Dear colleague,

A two-dimensional channel with perfect contacts still has a resistance, set by the number of modes that the contacts can feed. Here is how that limit scales, where its regimes change over, and what it gives for a model of an InGaAs quantum well at your density.

\section*{Premises and the basic result}

The channel has one subband with $g=g_sg_v$ equivalent spin and valley branches. Each branch is isotropic and parabolic with mass $m$. Electrons do not interact, and the reservoirs absorb every electron that reaches them. I write $q>0$ for the elementary charge, $R$ for the total two-terminal resistance and $W$ for the width. Landauer's formula for linear response at zero temperature is
\begin{equation}
G=\frac{gq^2}{h}\sum_j \mathcal T_j ,
\end{equation}
where $\mathcal T_j$ is the transmission of transverse mode $j$ of one branch.

Hard side walls allow transverse wavevectors $\pi j/W$ with $j=1,2,\dots$, so a wide channel has $k_FW/\pi$ propagating modes per branch. The filled Fermi disc gives $n=gk_F^2/4\pi$. With $\mathcal T_j=1$ the resistance is $R_q$, where
\begin{equation}
R_qW=\frac{\pi h}{gq^2k_F}=\frac{h}{2q^2}\sqrt{\frac{\pi}{gn}},\qquad k_F=\sqrt{\frac{4\pi n}{g}} .
\end{equation}
This is the total for two contacts. By symmetry I assign half of it, $R_q/2$, to each.

Since $\mathcal T_j\le 1$, no choice of transmissions brings $R$ below $R_q$ under these premises. A steep-slope switch that changes $\mathcal T_j$ with its gate therefore meets the same bound in its on-state, at the same $n$ and $g$.

For the model well I take $g_s=2$, an assumed $g_v=1$ and an assumed mass $m=0.05\,m_e$. The density is $n/(10^{12}\,\mathrm{cm}^{-2})=2.0$. Then $k_F=0.354\,\mathrm{nm}^{-1}$ and
\begin{equation}
R_qW=114\,\Omega\,\mu\mathrm m,\qquad
\tfrac12R_qW=57.2\,\Omega\,\mu\mathrm m\ \text{per contact}.
\end{equation}

\section*{What dimensions alone decide}

At zero temperature and vanishing bias, a wide ballistic channel offers $h$, $q$, $n$ and $m$ for building $RW$. The unit of time enters through $h$ and the unit of charge through $q$, which fixes the factor $h/q^2$. That factor already carries the right power of mass, so $m$ drops out. The remaining length must be $n^{-1/2}$:
\begin{equation}
R_qW=C(g)\,\frac{h}{q^2\sqrt n},\qquad C(g)=\frac12\sqrt{\frac{\pi}{g}} .
\end{equation}
Dimensions give the form, and mode counting gives $C(g)$.

The mass can return when a second energy is available for comparison with the Fermi energy
\begin{equation}
E_F=\frac{2\pi\hbar^2n}{gm},
\end{equation}
which is $95.8$ meV in the model. Temperature and bias supply such energies, through $t=k_BT/E_F$ and $v=qV/E_F$. Finite width brings in $x=k_FW/\pi$. Scattering brings in $L/\lambda$, with $L$ the channel length and $\lambda$ a backscattering length, and imperfect interfaces bring in their transmission. I vary these groups one at a time.

\section*{Temperature, density, mass and degeneracy}

At finite temperature the modes are weighted by $-\partial f/\partial E$, with $f$ the Fermi function. Let $u$ be the energy above the band bottom divided by $k_BT$, and $\eta$ the chemical potential on the same scale. At fixed density,
\begin{equation}
\frac{R(T)}{R_q}=\frac{1}{\sqrt t\,J(\eta)},\quad
J(\eta)=\int_0^\infty\!\sqrt u\left(-\frac{\partial f}{\partial u}\right)du,\quad
\eta=\ln\!\left(e^{1/t}-1\right).
\end{equation}
The last relation follows from the constant density of states, which gives $\ln(1+e^\eta)=1/t$.

\emph{Small $t$.} The Sommerfeld expansion gives $J=\sqrt\eta\,(1-\pi^2/24\eta^2+\dots)$, while $\eta$ differs from $1/t$ by a term of order $e^{-1/t}$. Hence
\begin{equation}
\frac{R(T)}{R_q}=1+\frac{\pi^2}{24}t^2+\dots
\end{equation}

\emph{Large $t$.} Now $z=e^\eta=1/t+1/2t^2+\dots$ is small. Expanding $f=ze^{-u}-z^2e^{-2u}+\dots$ under the integral gives $J=(\sqrt\pi/2)(z-z^2/\sqrt2+\dots)$, so
\begin{equation}
\frac{R(T)}{R_q}=2\sqrt{\frac t\pi}\left(1+\frac{\sqrt2-1}{2t}+\dots\right).
\end{equation}
Inserting $R_q$ and $t$ into the leading term yields
\begin{equation}
RW\to\frac{\sqrt{2\pi mk_BT}}{q^2n}.
\end{equation}
Both $h$ and $g$ have cancelled: this is the classical injection limit.

The two leading forms meet at $t=\pi/4$, which I take as the crossover. Because $t\propto gmT/n$, this one condition fixes a crossover for each of four parameters. In the table the other three stay at the model values and $T=300$ K. The middle columns give the exponent of each parameter in $RW$.

\begin{center}
\begin{tabular}{lccl}
Parameter & $t\ll1$ & $t\gg1$ & Crossover\\ \hline
$n$ & $-1/2$ & $-1$ & $0.687$ in units of $10^{12}\,\mathrm{cm}^{-2}$\\
$T$ & $0$ & $1/2$ & $873$ K\\
$m$ & $0$ & $1/2$ & $0.145\,m_e$\\
$g$ & $-1/2$ & $0$ & $5.82$ (as a continuous variable)
\end{tabular}
\end{center}

The corrections translate in the same way. On the degenerate side the relative correction grows as $T^2$, $m^2$ and $g^2$, and falls as $n^{-2}$. On the classical side it falls as $1/T$, $1/m$ and $1/g$, and grows as $n$. Adding valleys at fixed density therefore lowers the resistance as $g^{-1/2}$ at first. It then leads to a plateau, here $67.1\,\Omega\,\mu$m.

At $300$ K the model has $t=0.270$, on the degenerate side of the crossover. The leading correction gives $RW=118\,\Omega\,\mu$m, and the full integral gives $119\,\Omega\,\mu$m, or $59.6\,\Omega\,\mu$m per contact.

The full resistance lies above both limiting forms and departs most from the higher of them near their crossing, at $n=6.87 \times 10^{11}\,\mathrm{cm}^{-2}$. The figure shows $RW$ against density for the wide ballistic channel with perfect contacts, at fixed $T=300$ K, $m=0.05\,m_e$ and $g=2$. Towards low density the full curve approaches the steeper classical line, and towards high density it approaches $R_qW$.

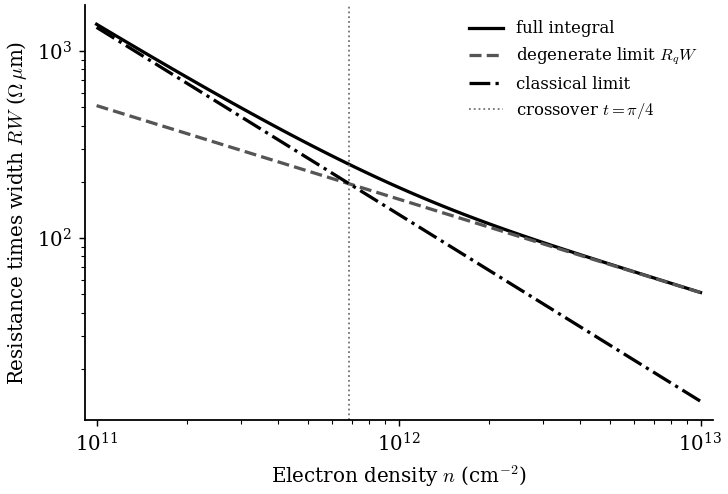

\section*{Width}

Return to zero temperature and hold $k_F$ fixed while $W$ changes. For non-integer $x=k_FW/\pi$ the number of propagating modes per branch is the integer part of $x$:
\begin{equation}
R=\frac{h}{gq^2\lfloor x\rfloor}\qquad(x>1).
\end{equation}

\emph{Small $x$.} For $x<1$ no mode propagates and the conductance of a long channel vanishes. For $1<x<2$ one mode carries the current and $R=h/gq^2$, whatever the width. This is $12.9$ k$\Omega$ for the model well. A single-mode wire with $g=4$ would have $h/4q^2=6.45$ k$\Omega$. Quoting such a resistance per unit width would suggest a scaling that it does not have.

\emph{Large $x$.} The conductance follows a staircase below the straight line $gq^2x/h$. Averaged over a window of unit length centred at $x$, the integer part equals $x-1/2$, so
\begin{equation}
\langle G\rangle=\frac{gq^2}{h}\left(x-\frac12\right).
\end{equation}
The leading relative correction to the averaged conductance is $-1/2x$.

The first mode opens at $W=\pi/k_F=8.86$ nm, which marks the crossover. A channel of width $50$ nm has $x=5.64$ and carries $5$ modes per branch. Its resistance is $2.58$ k$\Omega$, against $2.29$ k$\Omega$ from the wide-channel formula.

\section*{Bias}

Let the gate hold $n$ fixed in a wide ballistic channel at zero temperature. Right-moving states are filled from the source up to $E_S$, and left-moving states from the drain up to $E_D$, both measured from the band bottom. Each population supplies half of the density of states, so $E_S+E_D=2E_F$ as long as $E_D\ge0$. With $E_S-E_D=qV$, integrating the mode number over energy gives
\begin{equation}
I=\frac{E_F}{qR_q}\,\frac23\left[\left(1+\frac v2\right)^{3/2}-\left(1-\frac v2\right)^{3/2}\right],\qquad 0\le v\le2 .
\end{equation}

\emph{Small $v$.} The bracket is odd in $v$, so the quadratic term is absent and
\begin{equation}
\frac VI=R_q\left(1+\frac{v^2}{96}+\dots\right).
\end{equation}
At $V=0.1$ V the model has $v=1.04$, and this correction is $1.14$\,\%.

\emph{Large $v$.} At $v=2$ the left-moving states are empty. Beyond that point $E_S=2E_F$ stays put and the current is constant:
\begin{equation}
I_{\rm sat}=\frac{4\sqrt2}{3}\,\frac{E_F}{qR_q}.
\end{equation}
Just below $v=2$ the current falls short of this value by $(2-v)/\sqrt2$ in units of $E_F/qR_q$, to leading order. The ohmic line reaches $I_{\rm sat}$ at $v=4\sqrt2/3$, or $V=0.181$ V in the model. The saturation current per width is $1.58$ mA/$\mu$m.

\section*{Length and interface quality}

For the last two parameters, take a wide channel at zero temperature and vanishing bias. Let all modes have the same transmission, and let scatterers in series act incoherently. Summing the multiple reflections between two of them gives
\begin{equation}
\mathcal T_{12}=\frac{\mathcal T_1\mathcal T_2}{1-(1-\mathcal T_1)(1-\mathcal T_2)} ,
\end{equation}
from which it follows that $(1-\mathcal T)/\mathcal T$ is additive. A uniform channel contributes $L/\lambda$, which defines $\lambda$. Two equal interfaces of transmission $\mathcal T_c$ contribute $2(1-\mathcal T_c)/\mathcal T_c$. Since $R=R_q/\mathcal T$,
\begin{equation}
R=R_q\left(\frac L\lambda+\frac{2}{\mathcal T_c}-1\right).
\end{equation}

\emph{Length.} With perfect interfaces, $R=R_q(1+L/\lambda)$. A short channel keeps $R_q$ with relative correction $L/\lambda$. A long one is ohmic, with sheet resistance $R_qW/\lambda$ and relative correction $\lambda/L$. The crossover is $L=\lambda$. For an assumed $\lambda=150$ nm, the sheet resistance is $763\,\Omega$, and a channel of $L=60$ nm has $RW=160\,\Omega\,\mu$m.

\emph{Interfaces.} Extrapolated to $L=0$, half of the resistance belongs to each contact:
\begin{equation}
R_c=R_q\left(\frac1{\mathcal T_c}-\frac12\right).
\end{equation}
For an opaque interface $R_c=(R_q/\mathcal T_c)(1-\mathcal T_c/2)$, so the leading form $R_q/\mathcal T_c$ has the relative correction $-\mathcal T_c/2$. Near perfection $R_c=(R_q/2)[1+2(1-\mathcal T_c)+\dots]$. The part due to reflection equals the quantum part $R_q/2$ at $\mathcal T_c=2/3$. For an assumed $\mathcal T_c=0.8$ the model gives $R_cW=85.8\,\Omega\,\mu$m.

\section*{Reading your length series}

Under the premises of the last section, a plot of $RW$ against $L$ at fixed density is a straight line. Call its intercept $A$ and its slope $B$. With $R_qW$ computed from $n$ and $g$, the two unknowns follow:
\begin{equation}
\lambda=\frac{R_qW}{B},\qquad \mathcal T_c=\frac{2}{1+A/(R_qW)} .
\end{equation}
An intercept of $172\,\Omega\,\mu$m returns $\mathcal T_c=0.80$ in the model. An intercept equal to $R_qW$ returns $\mathcal T_c=1$: the interfaces then leave nothing to gain, and within this model a lower intercept requires a larger $gn$.

With best regards